\section*{Threshold error of linear extrapolation under mobility attenuation}

\subsection*{Statement}

Let an n-channel MOSFET at a fixed small drain voltage $V_d>0$ carry the drain current
\begin{equation}
I_d=\frac{\beta V_d\,x}{1+\theta x},\qquad x=V_g-V_t-\frac{V_d}{2},
\label{eq:model}
\end{equation}
with gate voltage $V_g$, threshold voltage $V_t$, gain factor $\beta>0$ and attenuation coefficient $\theta>0$, the last three independent of $V_g$. Draw the tangent to the curve $I_d(V_g)$ at the point where $x=x_0$. It meets the axis $I_d=0$ at the gate voltage
\begin{equation}
V_I=V_t+\frac{V_d}{2}-\theta x_0^2 .
\label{eq:intercept}
\end{equation}
The extracted threshold is defined as $V_{t,\mathrm{ext}}=V_I-V_d/2$. Its error is therefore
\begin{equation}
\boxed{\,V_{t,\mathrm{ext}}-V_t=-\theta x_0^2\,}
\label{eq:error}
\end{equation}
The extracted threshold is too low, by an amount quadratic in the overdrive at the point of tangency and independent of $\beta$.

Four further results are proved below.
\begin{itemize}
\item A straight line through two points of the curve, at $x_1$ and $x_2$, gives the error $-\theta x_1x_2$.
\item Equal series resistances $R/2$ at source and drain replace $\theta$ by $\theta+\beta R$.
\item The function $I_d/\sqrt{g_m}$, with $g_m=\partial I_d/\partial V_g$, is linear in $V_g$ and extrapolates to $V_t+V_d/2$ without the attenuation error.
\item If the mobility follows the local instead of the mean overdrive, the intercept changes at second order in $V_d$.
\end{itemize}

\subsection*{Premises and conventions}

Voltages are referred to the source, and the body is tied to the source. The current $I_d$ is counted positive into the drain. The coordinate $y$ runs from the source, $y=0$, to the drain, $y=L$; the channel width is $W$. The channel potential $V(y)$ rises from $0$ to $V_d$.

\begin{enumerate}
\item The channel is long, so that the gradual-channel description holds along its whole length $L$. The inversion charge per area has the magnitude
\begin{equation}
Q_i(y)=C_{ox}\left[V_g-V_t-V(y)\right],
\label{eq:charge}
\end{equation}
where $C_{ox}$ is the oxide capacitance per area and $V_t$ is the same at each $y$. The change of depletion charge along the channel is thereby left out.
\item The current is carried by drift. There is no gate leakage and no generation or recombination, so in the steady state $I_d$ does not depend on $y$.
\item The channel is inverted from end to end: $V_g-V_t>V_d$, which is the same as $x>V_d/2$. Each point used for a tangent or a secant satisfies this condition.
\item One mobility describes the whole channel. It is attenuated by the mean overdrive $x$ according to
\begin{equation}
\mu=\frac{\mu_0}{1+\theta x},
\label{eq:mobility}
\end{equation}
where $\mu_0$ is the mobility extrapolated to $x=0$.
\end{enumerate}

The name mean overdrive is justified by averaging $Q_i/C_{ox}$ over the channel potential:
\begin{equation}
\frac{1}{V_d}\int_0^{V_d}(V_g-V_t-V)\,dV=V_g-V_t-\frac{V_d}{2}=x .
\label{eq:mean}
\end{equation}

\subsection*{Derivation of the drain current}

The drift current through a cross-section of the channel is the product of width, charge per area, mobility and field magnitude:
\begin{equation}
I_d=W\mu\,Q_i(y)\,\frac{dV}{dy}.
\label{eq:drift}
\end{equation}
Multiply by $dy$ and integrate from source to drain. On the left $I_d$ is constant by premise 2. On the right $\mu$ is constant along the channel by premise 4, and the integration variable becomes $V$:
\begin{equation}
I_dL=W\mu C_{ox}\int_0^{V_d}(V_g-V_t-V)\,dV=W\mu C_{ox}V_d\,x ,
\label{eq:integrated}
\end{equation}
where the last step uses \eqref{eq:mean}. Inserting \eqref{eq:mobility} and dividing by $L$ yields \eqref{eq:model} with
\begin{equation}
\beta=\mu_0C_{ox}\frac{W}{L}.
\label{eq:beta}
\end{equation}

\subsection*{Proof of the tangent result}

At fixed $V_d$ the derivative $\partial x/\partial V_g$ equals 1, so differentiation with respect to $V_g$ is differentiation with respect to $x$. The quotient rule gives the transconductance
\begin{equation}
g_m=\beta V_d\,\frac{(1+\theta x)-\theta x}{(1+\theta x)^2}
=\frac{\beta V_d}{(1+\theta x)^2}.
\label{eq:gm}
\end{equation}
The tangent at $x_0$, written in the variable $x$, is
\begin{equation}
T(x)=I_d(x_0)+g_m(x_0)\,(x-x_0).
\label{eq:tangent}
\end{equation}
Since $g_m(x_0)>0$, it has one zero, at $x_I=x_0-I_d(x_0)/g_m(x_0)$. The ratio of current to transconductance follows from \eqref{eq:model} and \eqref{eq:gm}:
\begin{equation}
\xi\equiv\frac{I_d(x_0)}{g_m(x_0)}
=\frac{x_0}{1+\theta x_0}\,(1+\theta x_0)^2
=x_0(1+\theta x_0).
\label{eq:xi}
\end{equation}
Hence
\begin{equation}
x_I=x_0-x_0-\theta x_0^2=-\theta x_0^2 .
\label{eq:xI}
\end{equation}
The gate voltage that belongs to $x_I$ is $V_I=V_t+V_d/2+x_I$. This is \eqref{eq:intercept}, and subtracting $V_d/2$ gives \eqref{eq:error}. The factor $\beta V_d$ has cancelled in \eqref{eq:xi}, which proves that the error does not depend on $\beta$.

The sign can be confirmed from the curvature. A second differentiation gives
\begin{equation}
\frac{\partial^2I_d}{\partial V_g^2}=-\frac{2\theta\beta V_d}{(1+\theta x)^3}<0
\qquad (x\ge 0).
\label{eq:curvature}
\end{equation}
The function \eqref{eq:model} is concave for $x\ge0$, so its tangent at $x_0>0$ lies above it at $x=0$. There the function vanishes and the tangent is positive. Because the tangent rises with $x$, its zero lies at negative $x$, that is, below $V_t+V_d/2$.

\subsection*{A line through two points}

When the slope is taken from two readings at $x_1\ne x_2$, with currents $I_1$ and $I_2$, the connecting line vanishes at
\begin{equation}
x_S=\frac{x_1I_2-x_2I_1}{I_2-I_1}.
\label{eq:secant}
\end{equation}
Insert \eqref{eq:model} and multiply numerator and denominator by $(1+\theta x_1)(1+\theta x_2)/(\beta V_d)$. The numerator becomes
\begin{equation}
x_1x_2\left[(1+\theta x_1)-(1+\theta x_2)\right]=-\theta x_1x_2\,(x_2-x_1),
\label{eq:numerator}
\end{equation}
and the denominator becomes
\begin{equation}
x_2(1+\theta x_1)-x_1(1+\theta x_2)=x_2-x_1 .
\label{eq:denominator}
\end{equation}
Their quotient is
\begin{equation}
x_S=-\theta x_1x_2 .
\label{eq:secantresult}
\end{equation}
The square of the overdrive in \eqref{eq:error} is thus replaced by the product of the two overdrives. For $x_2\to x_1=x_0$ the tangent result returns.

\subsection*{Series resistance}

Let a resistance $R/2$ lie in series with the source and another $R/2$ in series with the drain. Let $V_g$ and $V_d$ now denote the terminal voltages, and let $V_t$ be unaffected by the voltage drop at the source. The voltages referred to the inner end of the source resistance are
\begin{equation}
V_g'=V_g-\frac{I_dR}{2},\qquad V_d'=V_d-I_dR .
\label{eq:inner}
\end{equation}
The drops cancel in the mean overdrive:
\begin{equation}
x'=V_g'-V_t-\frac{V_d'}{2}
=V_g-V_t-\frac{V_d}{2}=x .
\label{eq:invariant}
\end{equation}
The channel therefore obeys $I_d(1+\theta x)=\beta x\,(V_d-I_dR)$. Collecting the terms in $I_d$ gives
\begin{equation}
I_d=\frac{\beta V_d\,x}{1+(\theta+\beta R)x}.
\label{eq:series}
\end{equation}
This has the form of \eqref{eq:model}, so the tangent error is $-(\theta+\beta R)x_0^2$. In this case the error does depend on $\beta$, through the product $\beta R$.

\subsection*{Attenuation written with the source overdrive}

If the denominator is written as $1+\theta_s(V_g-V_t)$, the coefficient has to be converted before \eqref{eq:error} is applied. With $V_g-V_t=x+V_d/2$,
\begin{equation}
1+\theta_s(V_g-V_t)
=\left(1+\frac{\theta_sV_d}{2}\right)
\left(1+\frac{\theta_s}{1+\theta_sV_d/2}\,x\right).
\label{eq:factor}
\end{equation}
The first factor does not depend on $V_g$ and is absorbed in the gain factor. The second has the form used in \eqref{eq:model}. The error becomes
\begin{equation}
V_{t,\mathrm{ext}}-V_t=-\frac{\theta_sx_0^2}{1+\theta_sV_d/2}.
\label{eq:source}
\end{equation}

\subsection*{Removing the error from measured data}

The overdrive $x_0$ contains the unknown threshold, whereas $\xi=I_d/g_m$ is obtained from the measured curve. If $\theta$ is known, \eqref{eq:xi} is a quadratic equation for $x_0$. Its positive root is
\begin{equation}
x_0=\frac{-1+\sqrt{1+4\theta\xi}}{2\theta}
=\frac{2\xi}{1+\sqrt{1+4\theta\xi}} .
\label{eq:invert}
\end{equation}
The threshold then follows from the gate voltage $V_{g0}$ at the point of tangency as $V_t=V_{g0}-V_d/2-x_0$.

If $\theta$ is unknown, form
\begin{equation}
Y\equiv\frac{I_d}{\sqrt{g_m}}
=\frac{\beta V_d\,x}{1+\theta x}\,\frac{1+\theta x}{\sqrt{\beta V_d}}
=\sqrt{\beta V_d}\;x .
\label{eq:Y}
\end{equation}
The attenuation has cancelled. A straight line through values of $Y$ against $V_g$ vanishes at $x=0$, hence at $V_g=V_t+V_d/2$. For two readings $a$ and $b$ with the ratio $r=Y_a/Y_b\ne1$, the condition $(V_{ga}-V_Y)/(V_{gb}-V_Y)=r$ gives the zero
\begin{equation}
V_Y=\frac{V_{ga}-r\,V_{gb}}{1-r}=V_t+\frac{V_d}{2}.
\label{eq:VY}
\end{equation}
The slope $s=\sqrt{\beta V_d}$ of the same line supplies the attenuation coefficient, since \eqref{eq:gm} yields $s/\sqrt{g_m}=1+\theta x$.

\subsection*{Mobility set by the local overdrive}

Premise 4 assigns one mobility to the channel. Replace it by the local law $\mu=\mu_0/(1+\theta v)$ with $v=V_g-V_t-V(y)$, and keep the other premises. With $d=V_d/2$, the variable $v$ falls from $x+d$ at the source to $x-d$ at the drain. Integration of \eqref{eq:drift} gives
\begin{equation}
I_d=\beta\int_{x-d}^{x+d}\frac{v\,dv}{1+\theta v}.
\label{eq:local}
\end{equation}
Differentiating the limits gives
\begin{equation}
g_m=\beta\left[\frac{x+d}{1+\theta(x+d)}-\frac{x-d}{1+\theta(x-d)}\right]
=\frac{2\beta d}{u^2-\theta^2d^2},\qquad u=1+\theta x .
\label{eq:localgm}
\end{equation}
For the integral, expand the integrand $F(v)=v/(1+\theta v)$ about $v=x$. The odd terms cancel, and $F''(x)=-2\theta/u^3$, so
\begin{equation}
I_d=2\beta d\left[\frac{x}{u}-\frac{\theta d^2}{3u^3}+O(d^4)\right].
\label{eq:localI}
\end{equation}
The ratio of the two is
\begin{equation}
\frac{I_d}{g_m}=xu-\frac{\theta^2d^2x}{u}-\frac{\theta d^2}{3u}+O(d^4).
\label{eq:localratio}
\end{equation}
With $\theta x=u-1$, the two terms in $d^2$ combine to $-\theta d^2\left[1-2/(3u)\right]$. The zero of the tangent at $x_0$ is therefore
\begin{equation}
x_I=-\theta x_0^2+\frac{\theta V_d^2}{4}\left[1-\frac{2}{3(1+\theta x_0)}\right]+O(V_d^4).
\label{eq:localresult}
\end{equation}
The bracket lies between $1/3$ and 1 for $\theta x_0>0$. At this order the local law raises the intercept by less than the fraction $(V_d/2x_0)^2$ of $\theta x_0^2$.

\subsection*{Numerical illustration}

Consider a model long-channel silicon nMOSFET with 10 nm of SiO$_2$, $W/L=$ 20 and $V_d=$ 50 mV. The assumed parameters are a relative oxide permittivity of 3.9, a mobility $\mu_0$ of 500 cm$^2$/(V\,s), an attenuation coefficient $\theta$ of 0.1 V$^{-1}$ and a threshold $V_t$ of 0.6 V. Series resistance is set to zero. The results are those of this model.

With $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$, where $\varepsilon_{ox}$ is the relative permittivity and $t_{ox}$ the oxide thickness, \eqref{eq:beta} gives $\beta=$ 3.45 mA/V$^2$. Tangents are drawn at two gate voltages, $a$ and $b$. Both points satisfy $V_g-V_t>V_d$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Point $a$ & Point $b$\\
\hline
$V_g$ (V) & 1.5 & 2.0\\
$x_0$ (V) & 0.875 & 1.375\\
$I_d$ (mA) & 0.139 & 0.209\\
$g_m$ (mA/V) & 0.146 & 0.133\\
$\xi=I_d/g_m$ (V) & 0.952 & 1.56\\
$V_I=V_g-\xi$ (V) & 0.548 & 0.436\\
$V_{t,\mathrm{ext}}=V_I-V_d/2$ (V) & 0.523 & 0.411\\
$V_t-V_{t,\mathrm{ext}}$ (mV) & 76.6 & 189\\
\end{tabular}
\end{center}

The last row is obtained from the currents and slopes, and it agrees with $\theta x_0^2$ at both points. Moving the tangent from $a$ to $b$ multiplies the error by $(x_b/x_a)^2=$ 2.47. The straight line through the two points gives a threshold that is too low by 120 mV, equal to $\theta x_ax_b$.

The tangents at $a$ and $b$ are compared with the drain current \eqref{eq:model} itself, plotted against $V_g$ for $V_d=$ 50 mV, $V_t=$ 0.6 V and $\theta=$ 0.1 V$^{-1}$; below $V_g=V_t+V_d$ the expression is only continued formally, to show its zero. The curve crosses $I_d=0$ at 0.625 V, whereas the tangents cross it at the lower gate voltages 0.548 V for $a$ and 0.436 V for $b$.

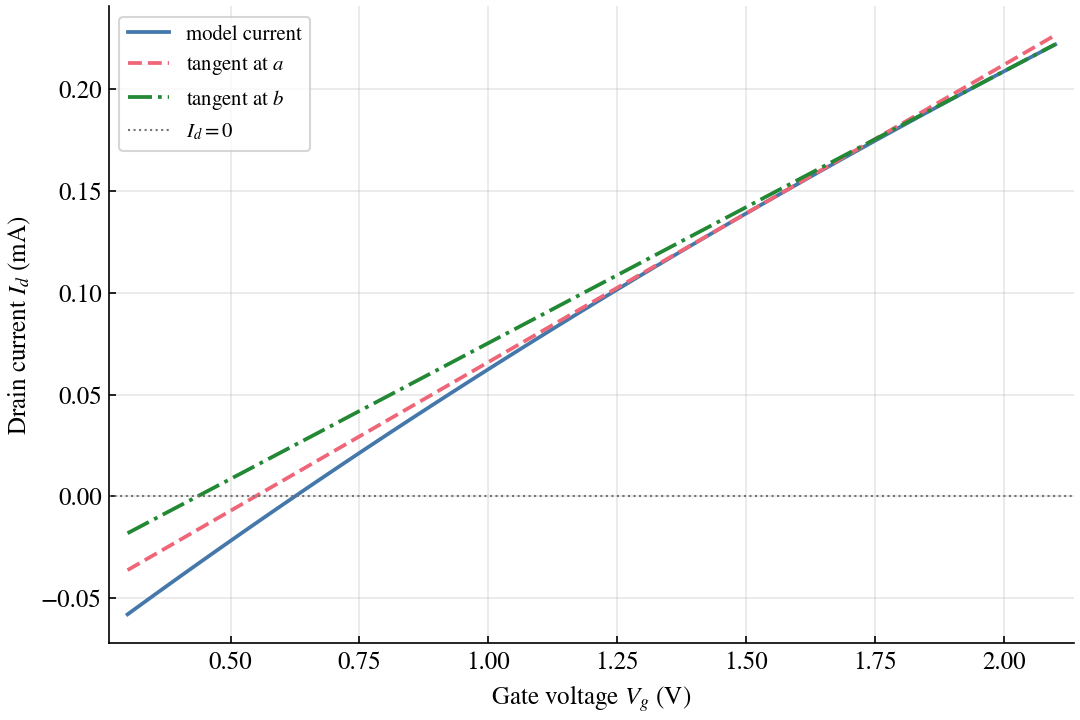

Applying \eqref{eq:VY} to the same two readings returns a threshold of 0.600 V, the value put into the model. If the mobility followed the local overdrive, the leading correction in \eqref{eq:localresult} would raise the intercept at point $a$ by 0.0242 mV. For the tangent at $a$ under the mean-overdrive law, the extracted threshold is 0.523 V, which is 76.6 mV below the true one.